**Lecturer:** A spinless, nonrelativistic particle of reduced mass $\mu$ and energy $E=\hbar^2k^2/2\mu$ scatters from a real, central, energy-independent potential $V(r)$. Put $U=\frac{2\mu}{\hbar^2}\,V$, so that $U/k^2=V/E$. The regular radial function of angular momentum $l$ obeys

$$u''+\left[k^2-U(r)-\frac{l(l+1)}{r^2}\right]u=0,\qquad u\sim\sin\left(kr-\frac{l\pi}{2}+\delta_l\right)\quad(r\to\infty). \tag{1}$$

I define the phase $\chi=2\delta_l$, so that the partial-wave $S$ matrix is $e^{i\chi}$, and the impact parameter $b$ by $kb=\lambda=l+\tfrac12$. We shall expand the JWKB value of $\chi$ in powers of $1/k$ at fixed $b$ and fixed $U$. The leading term is the eikonal phase, and the next is the first Wallace correction.

**Student:** The centrifugal term contains $l(l+1)$. Why should $kb$ be $l+\tfrac12$ instead of its square root?

**Lecturer:** It belongs to my first premise, the JWKB approximation with Langer's replacement $l(l+1)\to\lambda^2$. Beyond the outermost turning point $r_0$ that approximation reads

$$u\propto p^{-1/2}\sin\left(\int_{r_0}^{r}p\,dr'+\frac{\pi}{4}\right),\qquad p=k\sqrt{1-\frac{U}{k^2}-\frac{b^2}{r^2}}.$$

For $U=0$ the turning point is $b$, and the integral out to a large radius $\Lambda$ is

$$k\left[\sqrt{\Lambda^2-b^2}-b\arccos\frac b\Lambda\right]=k\Lambda-\frac{\pi kb}{2}+O(1/\Lambda).$$

The argument of the sine then approaches $k\Lambda-\pi kb/2+\pi/4$. It equals the free value $k\Lambda-l\pi/2$ if $kb=l+\tfrac12$, so this choice gives zero phase shift for zero potential. Subtracting the free argument from the one with the potential, doubling, and writing $\epsilon=1/k^2$, we have

$$\chi=2k\lim_{\Lambda\to\infty}\left[\int_{r_0}^{\Lambda}\sqrt{1-\epsilon U-\frac{b^2}{r^2}}\,dr-\int_b^{\Lambda}\sqrt{1-\frac{b^2}{r^2}}\,dr\right]. \tag{2}$$

From here on $\chi$ means (2). It is defined for continuous $b>0$, so we can vary $k$ while holding $b$ fixed.

**Student:** Then I expand the square root. With $q=\sqrt{1-b^2/r^2}$, the first integrand becomes

$$q-\frac{\epsilon U}{2q}-\frac{\epsilon^2U^2}{8q^3}-\dots$$

If $U(b)\neq0$, the second-order term behaves as $(r-b)^{-3/2}$ near $r=b$, and its integral diverges. How can your correction be finite?

**Lecturer:** Your series requires $|\epsilon U|<q^2$, and $q$ vanishes at $r=b$. You have also kept the lower limit at $b$, although $r_0$ moves with $\epsilon$. We need an integration variable in which the turning point stays put, and to introduce it I add two premises.

The second premise is smoothness and decay. Write $D=r\,d/dr$. The potential is smooth for $r\ge b/2$, and there are constants $C_j$ and $\sigma>0$ such that

$$|D^jU|\le C_j\,r^{-1-\sigma},\qquad j=0,1,2,\dots \tag{3}$$

The third premise is that the energy is high enough for

$$1-\epsilon U>0,\qquad 1-\epsilon U-\tfrac12\epsilon\,DU>0\qquad(r\ge b/2), \tag{4}$$

together with $1-\epsilon U(b/2)<4$. By (3), both $U$ and $DU$ are bounded on this half-line, so all three inequalities hold for sufficiently large $k$. They are linear in $\epsilon$ and true at $\epsilon=0$, so once they hold at one energy they hold at every higher energy.

### Fixing the turning point

**Student:** What do those inequalities give you?

**Lecturer:** They make the following change of variable invertible:

$$\rho=r\sqrt{1-\epsilon U(r)},\qquad \frac{d\rho^2}{dr}=2r\left(1-\epsilon U-\tfrac12\epsilon\,DU\right).$$

The first inequality makes $\rho$ real, the second makes it strictly increasing, and the third says that $\rho<b$ at $r=b/2$. The first radicand of (2) is $(\rho^2-b^2)/r^2$. There is therefore a single turning point beyond $b/2$, and it lies at $\rho=b$ whatever the value of $\epsilon$.

Now invert the relation and define $L(\rho)=\ln[r(\rho)/\rho]$. By the definition of $\rho$, this function satisfies

$$L=-\tfrac12\ln\left[1-\epsilon\,U(\rho e^{L})\right]. \tag{5}$$

Since $\ln r=\ln\rho+L$, we have $dr/r=(1/\rho+dL/d\rho)\,d\rho$, and the first integral in (2) becomes

$$\int_b^{\rho(\Lambda)}\sqrt{1-\frac{b^2}{\rho^2}}\,d\rho+\int_b^{\rho(\Lambda)}\sqrt{\rho^2-b^2}\;\frac{dL}{d\rho}\,d\rho.$$

**Student:** You want to cancel the first piece against the free integral. But one ends at $\rho(\Lambda)$ and the other at $\Lambda$, and both diverge. Their difference could leave a constant.

**Lecturer:** The difference is an integral over the interval between $\Lambda$ and $\rho(\Lambda)$, with an integrand between zero and one. The length of that interval is

$$\Lambda\left|\sqrt{1-\epsilon U(\Lambda)}-1\right|\le\epsilon\Lambda\,|U(\Lambda)|\le\epsilon\,C_0\,\Lambda^{-\sigma},$$

which tends to zero because $\sigma>0$. No constant is left.

Integrate the remaining piece by parts. The boundary term $\sqrt{\rho^2-b^2}\,L$ vanishes at $\rho=b$. It vanishes at infinity too, since (3) and (5) give $L=O(\rho^{-1-\sigma})$. Hence

$$\chi=-2k\int_b^\infty\frac{\rho\,L(\rho)}{\sqrt{\rho^2-b^2}}\,d\rho.$$

Finally set $z=\sqrt{\rho^2-b^2}$, so that $dz=\rho\,d\rho/\sqrt{\rho^2-b^2}$. The integrand is even in $z$, and the factor of two extends the range to the whole line:

$$\chi=-k\int_{-\infty}^{\infty}L\left(\sqrt{b^2+z^2}\right)dz. \tag{6}$$

Every $z$ integral below runs over the whole line, with radial functions evaluated at $\sqrt{b^2+z^2}$.

**Student:** That is an integral along a straight line. Haven't you assumed that the particle is undeflected?

**Lecturer:** No. We went from (2) to (6) by substitutions and an integration by parts, so the two are equal. The line is straight in the auxiliary variable $\rho$, while the physical radius is $r=\rho e^L$. At $z=0$, for instance, it is $r_0=be^{L(b)}$, the displaced turning point. The limits in (6) no longer depend on $\epsilon$ and the singular denominator has gone, so we can expand $L$.

### The expansion

**Student:** But $L$ stands on both sides of (5).

**Lecturer:** On the right it comes with a factor $\epsilon$, so each order is determined by the lower ones. Expanding the logarithm gives

$$L=\tfrac12\epsilon\,U(r)+\tfrac14\epsilon^2U(r)^2+\tfrac16\epsilon^3U(r)^3+\dots$$

The operator $D$ differentiates with respect to the logarithm of the radius, and $\ln r$ exceeds $\ln\rho$ by $L$. Taylor's theorem therefore gives

$$U(r)=U+L\,DU+\tfrac12L^2D^2U+\dots,$$

where $U$ and its derivatives on the right are taken at $\rho$. Insert $L=\epsilon L_1+\epsilon^2L_2+\epsilon^3L_3+\dots$ and compare powers. The first two orders are

$$L_1=\tfrac12U,\qquad L_2=\tfrac12L_1\,DU+\tfrac14U^2=\tfrac14U\,DU+\tfrac14U^2=\tfrac18(D+2)(U^2). \tag{7}$$

The third order will give us the leading part of the remainder:

$$L_3=\tfrac12L_2\,DU+\tfrac14L_1^2\,D^2U+\tfrac12UL_1\,DU+\tfrac16U^3.$$

Substituting (7), we find

$$L_3=\tfrac18U(DU)^2+\tfrac1{16}U^2D^2U+\tfrac38U^2DU+\tfrac16U^3=\tfrac1{48}(D+2)(D+4)(U^3). \tag{8}$$

The last equality follows from $D(U^3)=3U^2DU$ and $D^2(U^3)=6U(DU)^2+3U^2D^2U$.

**Student:** My own expansion failed when I integrated it term by term. Why is yours allowed?

**Lecturer:** Because its remainder has an integrable bound. Differentiate (5) with respect to $\epsilon$ at fixed $\rho$ and solve for the derivative:

$$\frac{\partial L}{\partial\epsilon}=\frac{U(r)}{2\left[1-\epsilon U(r)-\tfrac12\epsilon\,DU(r)\right]}.$$

The bracket is positive by (4) and tends to one at infinity, so it has a positive lower bound, uniformly between $\epsilon=0$ and the value considered. Each further derivative is a finite sum of terms with a power of that bracket in the denominator and at least one factor $D^jU(r)$ in the numerator. The ratio $r/\rho$ is bounded above and below by positive constants. By (3), each $\epsilon$ derivative of $L$ is then bounded by a constant times $\rho^{-1-\sigma}$.

That bound is integrable over $z$ for $b>0$. Taylor's theorem now shows that stopping after $\epsilon^n$ leaves an error of order $\epsilon^{n+1}$ in the integral, and hence of order $k^{-2n-1}$ in $\chi$. We have an asymptotic expansion at fixed $b$.

**Student:** Your $L_2$ contains a radial derivative inside the integral. How does it turn into a derivative with respect to $b$?

**Lecturer:** For a function $f(\rho)$ with $\rho^2=b^2+z^2$, the chain rule gives

$$b\frac{\partial f}{\partial b}+z\frac{\partial f}{\partial z}=\frac{b^2+z^2}{\rho}f'(\rho)=Df.$$

Let $f$ obey bounds of the form (3). Then $zf\to0$ at both ends of the line, and integration by parts gives $\int z\,\partial_zf\,dz=-\int f\,dz$. The same bounds let us take $\partial/\partial b$ outside the integral. Thus

$$\int Df\,dz=\left(b\frac{d}{db}-1\right)\int f\,dz. \tag{9}$$

Under the integral sign, $D+2$ may be traded for $1+b\,d/db$ outside it, and $D+4$ for $3+b\,d/db$. Insert (7) and (8) into (6), use (9), and restore $\epsilon=1/k^2$. The result is

$$\chi=\chi_0+\chi_1+O(k^{-5}),$$

$$\boxed{\;\chi_0=-\frac1{2k}\int_{-\infty}^{\infty}U\,dz,\qquad \chi_1=-\frac1{8k^3}\left(1+b\frac{d}{db}\right)\int_{-\infty}^{\infty}U^2\,dz\;} \tag{10}$$

Here $\chi_0$ is the eikonal phase and $\chi_1$ is the first Wallace correction. The remainder is $\chi_2+O(k^{-7})$, with

$$\chi_2=-\frac1{48k^5}\left(1+b\frac d{db}\right)\left(3+b\frac d{db}\right)\int_{-\infty}^{\infty}U^3\,dz. \tag{11}$$

**Student:** The quantity $1/k$ has a dimension. What is the dimensionless expansion parameter?

**Lecturer:** Write the potential as a strength $V_0$ times a function of $r/R$, where $R$ is its range. Since $U/k^2=V/E$, each term $\chi_n$ in (10) and (11) is $kR\,(V_0/E)^{n+1}$ times a function of $b/R$. The expansion parameter is therefore $V_0/E$, and none of our premises requires $\chi_0$ to be small. Also, $\chi_1$ is even in $V_0$: reversing the sign of the potential reverses $\chi_0$ and leaves the correction unchanged.

### Two checks

**Student:** I still distrust the derivative. If I integrate the local wave number along an undeflected path, I get

$$\int\left(\sqrt{k^2-U}-k\right)dz=-\frac1{2k}\int U\,dz-\frac1{8k^3}\int U^2\,dz-\dots$$

That has your $\chi_0$ and your coefficient $1/8$, without $b\,d/db$. And you have expanded the JWKB phase, whereas the phase shift is defined by (1). Can the radial equation decide between us?

**Lecturer:** Our remainder estimate refers to (2), so a comparison with (1) is a separate calculation. We can do it for $U=a/r^2$, where $a$ is dimensionless. Take $0<a<\lambda^2/4$, which satisfies (4); condition (3) holds with $\sigma=1$. The line integrals are

$$\int U\,dz=\frac{\pi a}{b},\qquad\int U^2\,dz=\frac{\pi a^2}{2b^3},\qquad\int U^3\,dz=\frac{3\pi a^3}{8b^5}.$$

On a power $b^{-m}$ the operator $b\,d/db$ acts as multiplication by $-m$. Equations (10) and (11) give

$$\chi_0=-\frac{\pi a}{2kb},\qquad\chi_1=+\frac{\pi a^2}{8(kb)^3},\qquad\chi_2=-\frac{\pi a^3}{16(kb)^5}. \tag{12}$$

Your undeflected path gives $-\pi a^2/[16(kb)^3]$ at second order, with the opposite sign and half the magnitude.

Now solve (1). The potential merges with the centrifugal term, because $l(l+1)+a=\nu^2-\tfrac14$ with $\nu=\sqrt{\lambda^2+a}$. The regular solution is $\sqrt r\,J_\nu(kr)$, with $J_\nu$ the Bessel function, and at large $r$ it is proportional to $\sin(kr-\nu\pi/2+\pi/4)$. Comparison with (1) gives

$$2\delta_l=\pi\left(\lambda-\sqrt{\lambda^2+a}\right)=-\frac{\pi a}{2\lambda}+\frac{\pi a^2}{8\lambda^3}-\frac{\pi a^3}{16\lambda^5}+\dots \tag{13}$$

The binomial series converges because $a<\lambda^2$. With $\lambda=kb$, its three displayed terms are those of (12), so the derivative term is required.

**Student:** Could the agreement stop at the next order?

**Lecturer:** For this potential it cannot. Here $\rho^2=r^2-a/k^2$, and with $A=\sqrt{b^2+a/k^2}$ equation (6) becomes

$$\chi=-\frac k2\int\ln\frac{z^2+A^2}{z^2+b^2}\,dz=-\pi k\,(A-b).$$

To evaluate the integral, note that it vanishes at $A=b$ and that its derivative with respect to $A$ is $2\int A\,dz/(z^2+A^2)=2\pi$. Since $kA=\sqrt{\lambda^2+a}$, the JWKB phase coincides with the closed form in (13).

**Student:** Then try the Coulomb potential, $U=g/r$ with constant $g$. It violates (3), and $\chi_0$ diverges. Does $\chi_1$ mean anything there?

**Lecturer:** Its integral converges: $\int U^2dz=\pi g^2/b$. The operator $1+b\,d/db$ annihilates $1/b$, so the formula gives $\chi_1=0$. To reach that value within our premises, screen the potential as $U=g\,e^{-r/s}/r$, with screening length $s$. Substituting $z=b\sinh t$ gives

$$b\int U^2\,dz=g^2\int_{-\infty}^{\infty}\frac{e^{-(2b/s)\cosh t}}{\cosh t}\,dt.$$

For any function $F(b)$ we have $(1+b\,d/db)F=d(bF)/db$. Differentiating the last equation cancels the denominator and leaves $-(4g^2/s)K_0(2b/s)$, where $K_0(y)=\int_0^\infty e^{-y\cosh t}dt$ is the modified Bessel function. Therefore

$$\chi_1=\frac{g^2}{2k^3s}\,K_0\!\left(\frac{2b}{s}\right).$$

At small argument $K_0$ grows logarithmically, so $\chi_1\to0$ as $s\to\infty$ at fixed $b$ and $k$. The correction vanishes in the Coulomb limit.

### A Gaussian barrier

**Student:** An asymptotic statement does not tell me the error at a given energy. How much does the correction gain for a definite barrier?

**Lecturer:** Take the model $V=V_0e^{-r^2/R^2}$, and write $v=V_0/E$ and $x=b/R$. The Gaussian satisfies (3). The two expressions in (4) are $1-v\,e^{-r^2/R^2}$ and $1-v\,(1-r^2/R^2)\,e^{-r^2/R^2}$, and for $0<v<1$ each is at least $1-v$. The remaining inequality holds because $U>0$. The line integrals are

$$\int U^n\,dz=(k^2v)^n\,R\,\sqrt{\frac\pi n}\;e^{-nx^2}.$$

With $b\,d/db=x\,d/dx$, equations (10) and (11) become

$$\chi_0=-\frac{\sqrt\pi}{2}\,kR\,v\,e^{-x^2},\qquad \chi_1=-\frac18\sqrt{\frac\pi2}\;kR\,v^2\,(1-4x^2)\,e^{-2x^2},$$

$$\chi_2=-\frac1{16}\sqrt{\frac\pi3}\;kR\,v^3\,(1-12x^2+12x^4)\,e^{-3x^2}.$$

The correction makes the phase more negative for $b<R/2$, vanishes at $b=R/2$, and makes it less negative beyond.

Now set $V_0/E$ = 0.2, and assume for the model $kR$ = 15. For comparison, we find $r_0$ numerically and integrate (2) directly, with $\Lambda/R$ = 7. All phases in the table are in radians.

| $l$ | $b/R$ | $\chi$ from (2) | $\chi_0$ | $\chi-\chi_0$ | $\chi_1$ | $\chi-\chi_0-\chi_1$ | $\chi_2$ |
|---|---|---|---|---|---|---|---|
| 1 | 0.1 | -2.72792 | -2.63223 | -0.09569 | -0.08845 | -0.00724 | -0.00656 |
| 7 | 0.5 | -2.06558 | -2.07058 | 0.00500 | 0 | 0.00500 | 0.00453 |
| 13 | 0.9 | -1.14067 | -1.18274 | 0.04207 | 0.04167 | 0.00040 | 0.00057 |
| 22 | 1.5 | -0.27217 | -0.28022 | 0.00805 | 0.00835 | -0.00030 | -0.00031 |

**Student:** In the second row the eikonal phase is off by 0.00500 rad, and your correction does nothing.

**Lecturer:** That row has $b=R/2$, the zero of $\chi_1$. The leading error there is $\chi_2$, which accounts for 91 percent of the difference. In each of the other three rows, adding $\chi_1$ reduces the difference from the JWKB phase by more than a factor of ten. For $l$ = 1, the eikonal phase misses the JWKB phase of this model by 3.5 percent, and with the first Wallace correction it misses by 0.27 percent.

To carry the comparison with (2) beyond the four rows of the table, I plot the eikonal error $\chi-\chi_0$ against $l=kb-\tfrac12$, treated as continuous, at $V_0/E$ = 0.2 and $kR$ = 15. The correction $\chi_1$ follows this error through its change of sign near $b=R/2$, and adding $\chi_2$ closes most of the remaining gap. The second-order term of your undeflected path, which lacks $b\,d/db$, stays negative at every impact parameter and misses the positive maximum altogether.

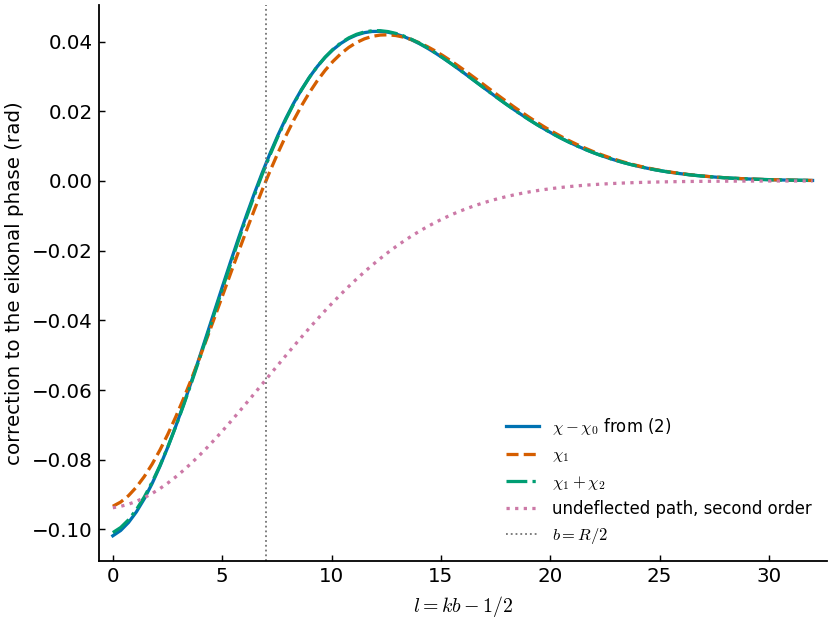

